\section*{Margin comments on the noise penalty of a lossy cable: the Rayleigh--Jeans step}

A matched cable with loss ratio $L=P_{\mathrm{in}}/P_{\mathrm{out}}$ and uniform temperature $T_p$ feeds an amplifier of gain $G_1$ and noise temperature $T_1$, followed by a second stage of gain $G_2$ and noise temperature $T_2$. Referred to the cable input, the added noise in the Rayleigh--Jeans limit is
\begin{equation}
T_{\mathrm{in}}=(L-1)T_p+LT_1+\frac{L T_2}{G_1}.
\label{eq:rj}
\end{equation}
The comments below follow one assumption through this line: that a body at temperature $T$ emits noise of spectral density $k_BT$.

\paragraph{At ``noise temperature''.}
Let $S$ be the symmetrised noise density of the forward wave, in power per unit of positive frequency, with the zero-point half quantum included. That half quantum describes fluctuations of the wave's quadratures and is not extractable power. A noise temperature is defined here as an added density, referred to a stage's input and divided by $k_B$. Thus $T_1$ and $T_2$ are names for densities, while $T_p$ is a thermometer reading. Only $T_p$ needs a law that turns temperature into noise.

\paragraph{At ``a matched load emits $k_BT$''.}
A length $\ell$ of single-mode line with wave speed $v$ holds $\ell\,df/v$ forward modes in the band $df$. If each has mean energy $E$, the energy per length is $E\,df/v$, and the power passing a point is $E\,df$. The density therefore equals the mean energy of one oscillator. With $\theta=hf/k_B$ and the Bose--Einstein occupation,
\begin{equation}
S_{\mathrm{th}}(T)=hf\left(\frac{1}{e^{\theta/T}-1}+\frac12\right)
\equiv k_B\Theta(T),\qquad
\Theta(T)=\frac{\theta}{2}\coth\frac{\theta}{2T}.
\label{eq:theta}
\end{equation}
The Rayleigh--Jeans assumption is the replacement $\Theta(T)\to T$.

\paragraph{At ``the cable adds $(1-1/L)$ of its thermal noise''.}
A slice $dz$ with power attenuation coefficient $\alpha$ removes $\alpha S\,dz$ from the wave. In equilibrium at $T_p$ the density must stay at $k_B\Theta(T_p)$, so the slice must add $\alpha k_B\Theta(T_p)\,dz$. Its emission depends on its own temperature, and the same term applies when the incoming wave is colder:
\begin{equation}
\frac{dS}{dz}=-\alpha\left[S-k_B\Theta(T_p)\right].
\end{equation}
Integration over the cable, with $L=e^{\alpha\ell}$ for cable length $\ell$, gives
\begin{equation}
S_{\mathrm{out}}=\frac{S_{\mathrm{in}}}{L}+\left(1-\frac1L\right)k_B\Theta(T_p).
\end{equation}
Nothing in this step required $\Theta=T$. Matching enters separately: no backward noise wave is reflected into the forward direction.

\paragraph{At ``refer to the input''.}
The noise sources are taken as uncorrelated, so their densities add. After both amplifiers the density is
\begin{equation}
S_2=G_2\left[G_1\left(S_{\mathrm{out}}+k_BT_1\right)+k_BT_2\right].
\end{equation}
The gain from cable input to final output is $G_1G_2/L$. Dividing $S_2$ by it, subtracting $S_{\mathrm{in}}$ and dividing by $k_B$ gives
\begin{equation}
T_{\mathrm{in}}=(L-1)\Theta(T_p)+LT_1+\frac{LT_2}{G_1}.
\label{eq:full}
\end{equation}
The factor $L-1$ is the emission factor $1-1/L$ multiplied by $L$. Comparison with \eqref{eq:rj} locates the assumption: it enters through the cable term and leaves the amplifier terms untouched.

\paragraph{At ``in the Rayleigh--Jeans limit''.}
To find the first correction, put $y=\theta/(2T_p)$. For small $y$,
\begin{equation}
y\coth y=\frac{1+y^2/2+O(y^4)}{1+y^2/6+O(y^4)}
=1+\frac{y^2}{3}+O(y^4).
\end{equation}
Since $\Theta(T_p)=T_p\,y\coth y$, the linear term in $\theta$ is absent and
\begin{equation}
\Delta T_{\mathrm{in}}=(L-1)\frac{\theta^2}{12T_p}
=(L-1)\frac{(hf)^2}{12k_B^2T_p}.
\label{eq:correction}
\end{equation}
The correction is positive. As a fraction of the cable term it is $(\theta/T_p)^2/12$, independent of the loss.

\paragraph{At ``500 MHz, 1 dB, 4 K''.}
For dot reflectometry at 500 MHz, the quantum temperature is $\theta={}$24.0 mK. A loss of 1 dB means $L={}$1.259, and at $T_p={}$4 K the Rayleigh--Jeans cable term is 1.04 K. Equation \eqref{eq:correction} adds
\begin{equation}
\Delta T_{\mathrm{in}}=3.11\ \mu\mathrm{K}.
\end{equation}
To compare this with the whole chain, take a model amplifier with assumed values $T_1={}$3 K, a first-stage gain of 30 dB and $T_2={}$100 K. Then \eqref{eq:rj} gives $T_{\mathrm{in}}={}$4.94 K, and the correction is a fraction 6.29 × 10⁻⁷ of it. In this model chain, dropping the Rayleigh--Jeans assumption changes the input-referred noise by less than one part in a million.

\paragraph{At ``but Planck's law has a linear correction''.}
Suppose the half quantum is left out of every density, so that $S'=S-hf/2$. The cable's thermal term then becomes
\begin{equation}
\frac{\theta}{e^{\theta/T_p}-1}
=T_p-\frac{\theta}{2}+\frac{\theta^2}{12T_p}+\cdots,
\end{equation}
and the first correction to the cable term is $-(L-1)\theta/2={}$−3.11 mK. The amplifier temperatures must change as well. Substituting $S=S'+hf/2$ at both ports of the first stage gives
\begin{equation}
T_1'=T_1+\left(1-\frac1{G_1}\right)\frac{\theta}{2},
\end{equation}
with the corresponding expression for $T_2'$. The three shifts telescope:
\begin{equation}
T_{\mathrm{in}}'-T_{\mathrm{in}}
=\frac{\theta}{2}\left(1-\frac{L}{G_1G_2}\right).
\end{equation}
For $G_1G_2/L\to\infty$ this is $\theta/2={}$12.0 mK, the amount by which the source term falls. The sum of source and added noise is then the same in both conventions. A negative linear correction to the cable combined with an unchanged symmetrised $T_1$ mixes the two conventions.

\paragraph{At ``cool the cable and its term vanishes''.}
Equation \eqref{eq:rj} sends the cable term to zero with $T_p$. Equation \eqref{eq:full} sends it to $(L-1)\theta/2$, because $\coth(\theta/2T_p)\to1$. With the same loss this floor is 3.11 mK. At an assumed cable temperature of 20 mK, the three levels of description give:
\begin{center}
\begin{tabular}{lc}
Description & Cable term (mK)\\
\hline
Rayleigh--Jeans & 5.18\\
With first correction & 5.80\\
Full $\Theta(T_p)$ & 5.79
\end{tabular}
\end{center}
The first correction overshoots the full value here, but lies closer to it than the Rayleigh--Jeans term does. The quantity that decides the matter is $\theta/T_p$: it is 0.00600 for the cable at 4 K and 1.20 for the cold one.

As the cable cools below $\theta$, the full cable term levels off at its floor, while the Rayleigh--Jeans line keeps falling towards zero and the first correction turns upward. The three descriptions are plotted against the cable temperature $T_p$, with the frequency held at 500 MHz and the loss at 1 dB.

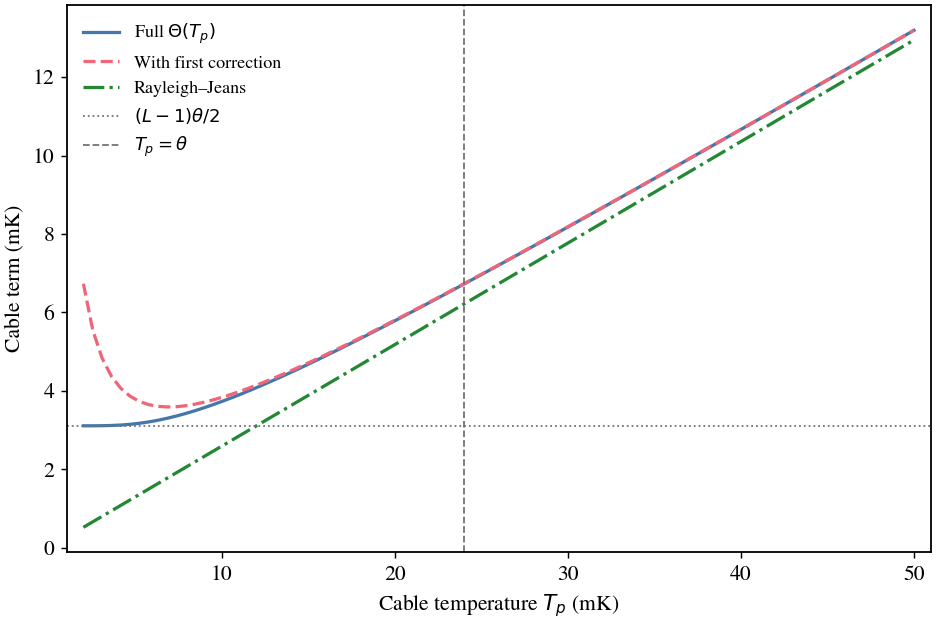

